# Thickness imprint of an adhesive void after grinding

## Result

A wafer that is ground flat while it sags into a void is left thicker over the void by the amount of the sag. Let the void be a circle of radius $a$, the grinding pressure $p$ and the final thickness outside the void $h$. For a clamped plate at small deflection (premises 1–4 below), the central thickness excess after springback is the sum of a bending part and a shear part:

$$w_0=w_b+w_s,\qquad w_b=\frac{3pa^4}{16Mh^3},\qquad w_s=\frac{3pa^2}{10Gh}.\tag{1}$$

For a (001) wafer of a cubic crystal, the plate modulus $M$ and the transverse shear modulus $G$ are

$$M=\frac{3C_{11}+C_{12}+2C_{44}}{4}-\frac{C_{12}^2}{C_{11}},\qquad G=C_{44}.\tag{2}$$

The two parts stand in the ratio

$$\frac{w_s}{w_b}=\frac{a_c^2}{a^2},\qquad a_c=h\sqrt{\frac{8M}{5G}}.\tag{3}$$

For an isotropic plate with Young's modulus $E$ and Poisson's ratio $\nu$, $M=E/(1-\nu^2)$. In the thin-plate limit $a\gg a_c$ the imprint is then

$$w_0=\frac{3(1-\nu^2)\,p\,a^4}{16Eh^3}.\tag{4}$$

## Problem

A (001) silicon wafer is bonded face down to a carrier and ground from the back to $h$ = 30 µm. The adhesive has left a gap of 100 µm between bumps unfilled. Model the gap as a circular void of that diameter, so that $a$ = 50 µm. The grinding pressure has the assumed value $p$ = 1 MPa. The elastic constants of silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018).

The model has four premises.

1. Bumps and adhesive hold the wafer rigidly outside the void. At the rim, the deflection and the rotation of the cross-section vanish.
2. The load is a uniform normal pressure on the back face. The front face over the void is free of traction.
3. The wafer is a linear elastic, shear-deformable (Mindlin) plate without initial stress. Lines normal to the midplane stay straight and keep their length, and the normal stress $\sigma_{zz}$ is omitted from Hooke's law. The deflection $w$ is treated to first order in $w/h$.
4. The wheel cuts the loaded back face to a plane at height $h$ above the supported front face.

Find:

- **(a)** the plate modulus and the flexural rigidity $D=Mh^3/12$;
- **(b)** the central thickness excess and its two parts;
- **(c)** the largest void diameter that keeps the excess within an assumed allowance $w_{\max}$ = 100 nm.

**Answers.** (a) $M$ = 155.3 GPa and $D$ = 3.49 × 10⁻⁴ N m. (b) $w_0$ = 0.594 nm, made up of 0.279 nm from bending and 0.314 nm from shear. (c) 428 µm. The answers to (b) and (c) belong to the model, since they rest on the assumed pressure and the rigid clamp.

## Solution

### Step 1. From sag to thickness

Let $r$ be the distance from the centre of the void, and count $w(r)$ positive towards the carrier. Under load the front face lies a distance $w(r)$ below its supported level, while the back face is cut to the plane at height $h$. The silicon left between the two faces has the thickness

$$t(r)=h+w(r).$$

When the pressure is removed, the elastic plate springs back and its front face becomes flat again. The excess $w(r)$ then stands as a mound on the back face. The excess changes the stiffness by a relative amount of order $w/h$, which affects $w$ in second order. By premise 3, $w$ is therefore calculated for a plate of uniform thickness $h$.

### Step 2. Plate equations

Take $x$ and $y$ along the cube axes in the wafer plane, and $z$ from the midplane towards the carrier. With $\boldsymbol\varphi=(\varphi_x,\varphi_y)$ the rotation of the cross-section, the displacements are $u_x=-z\varphi_x$, $u_y=-z\varphi_y$ and $u_z=w$.

Setting $\sigma_{zz}=0$ in Hooke's law eliminates the normal strain and leaves the in-plane stiffnesses

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}}.$$

The moments per unit length, $m_{ij}=\int z\,\sigma_{ij}\,dz$, are

$$m_{xx}=-\frac{h^3}{12}\left(Q_{11}\,\partial_x\varphi_x+Q_{12}\,\partial_y\varphi_y\right),\qquad m_{xy}=-\frac{h^3}{12}\,C_{44}\left(\partial_y\varphi_x+\partial_x\varphi_y\right),$$

and $m_{yy}$ follows by exchanging $x$ and $y$. With the shear force per unit length $V_i=\int\sigma_{iz}\,dz$, the balances of moments and of normal forces read

$$V_x=\partial_xm_{xx}+\partial_ym_{xy},\qquad V_y=\partial_xm_{xy}+\partial_ym_{yy},\qquad \nabla\cdot\mathbf V=-p.\tag{5}$$

The shear stiffness is fixed by the shear energy. The in-plane stresses are linear in $z$, so local equilibrium makes the transverse shear stress a parabola that vanishes on both faces:

$$\sigma_{xz}=\frac{3V_x}{2h}\left(1-\frac{4z^2}{h^2}\right),\qquad \int_{-h/2}^{h/2}\frac{\sigma_{xz}^2}{2G}\,dz=\frac{3V_x^2}{5Gh}.$$

The derivative of this energy with respect to $V_x$ is the shear angle $\partial_xw-\varphi_x$. The same holds for $y$, so

$$\nabla w-\boldsymbol\varphi=\frac{6\,\mathbf V}{5Gh}.\tag{6}$$

### Step 3. Solution for the clamped circle

Try $\boldsymbol\varphi=\nabla f$ with $f=A(a^2-r^2)^2$, which gives zero rotation at $r=a$. The third derivatives are $\partial_x^3f=24Ax$ and $\partial_x\partial_y^2f=8Ax$. The first of equations (5) becomes

$$V_x=-\frac{h^3}{12}\left[24Q_{11}+8\,(Q_{12}+2C_{44})\right]Ax=-32DAx,$$

where $D=Mh^3/12$ and $M=(3Q_{11}+Q_{12}+2C_{44})/4$. Inserting $Q_{11}$ and $Q_{12}$ gives the modulus in (2). Likewise $V_y=-32DAy$.

The force balance now requires $64DA=p$, so that $\mathbf V=-\tfrac12p\,(x,y)$. Equation (6) gives $\nabla(w-f)=-3p\,(x,y)/(5Gh)$. Integration with $w(a)=0$ yields

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D}+\frac{3p\,(a^2-r^2)}{10Gh}.\tag{7}$$

This field satisfies (5), (6) and the rim conditions. It is the unique solution, because $Q_{11}>|Q_{12}|$ and $C_{44}>0$ make the elastic energy positive definite for a clamped plate. The mound is thus circularly symmetric although the crystal is anisotropic.

At $r=0$, equation (7) gives (1), and the quotient of its two terms gives (3). For an isotropic plate,

$$Q_{11}=\frac{E}{1-\nu^2},\qquad Q_{12}=\nu Q_{11},\qquad 2C_{44}=(1-\nu)\,Q_{11}.$$

Hence $M=E/(1-\nu^2)$, and the bending term takes the form (4).

### Step 4. Stiffness, part (a)

The elastic constants give $Q_{11}$ = 141.0 GPa and $Q_{12}$ = 39.26 GPa. Then

$M$ = (3 × 141.0 GPa + 39.26 GPa + 2 × 79.51 GPa)/4 = **155.3 GPa**,

$D$ = (155.3 GPa) × (30 µm)³/12 = **3.49 × 10⁻⁴ N m**.

### Step 5. Imprint, part (b)

Each term of (1) is a ratio of two stresses times a length:

$w_b$ = 3 × (1 MPa) × (50 µm)⁴ / [16 × (155.3 GPa) × (30 µm)³] = 0.279 nm,

$w_s$ = 3 × (1 MPa) × (50 µm)² / [10 × (79.51 GPa) × (30 µm)] = 0.314 nm.

Their sum is $w_0$ = **0.594 nm**. The ratio $w_0/h$ = 2.0 × 10⁻⁵ meets the small-deflection premise.

Equation (3) gives $a_c$ = 53.0 µm, which exceeds the void radius. The shear part is therefore the larger one, and the thin-plate term alone supplies 47 % of the imprint.

### Step 6. Largest void, part (c)

With (3), equation (1) can be written $w_0=p\,a^2(a^2+a_c^2)/(64D)$, which increases with $a$. Setting $w_0=w_{\max}$ gives a quadratic equation in $a^2$:

$$a^4+a_c^2a^2=a_b^4,\qquad a_b=\left(\frac{64Dw_{\max}}{p}\right)^{1/4}.$$

Here $a_b$ = 217 µm is the radius that bending alone would allow. The positive root is

$$a_{\max}=\left[\frac{\sqrt{a_c^4+4a_b^4}-a_c^2}{2}\right]^{1/2}.$$

It gives $a_{\max}$ = 214 µm, a diameter of **428 µm**. At this size $w_0/h$ = 0.0033, and shear supplies 5.8 % of the imprint. The allowance is reached by a void 4.3 times as wide as the gap between the bumps.

The condition $w_0=w_{\max}$ of Step 6 is shown in the plot, which gives the excess (1) and its two parts against the void diameter for $h$ = 30 µm and $p$ = 1 MPa. The shear part, which grows as $a^2$, is the larger one below $2a_c$ = 106 µm, and the bending part, which grows as $a^4$, is the larger one above it. The total reaches the allowance of 100 nm at $2a_{\max}$ = 428 µm, where it lies close to the bending curve.

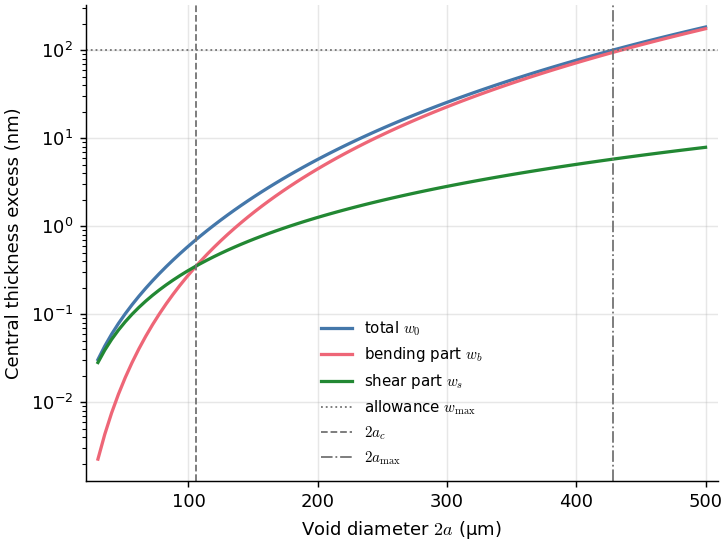

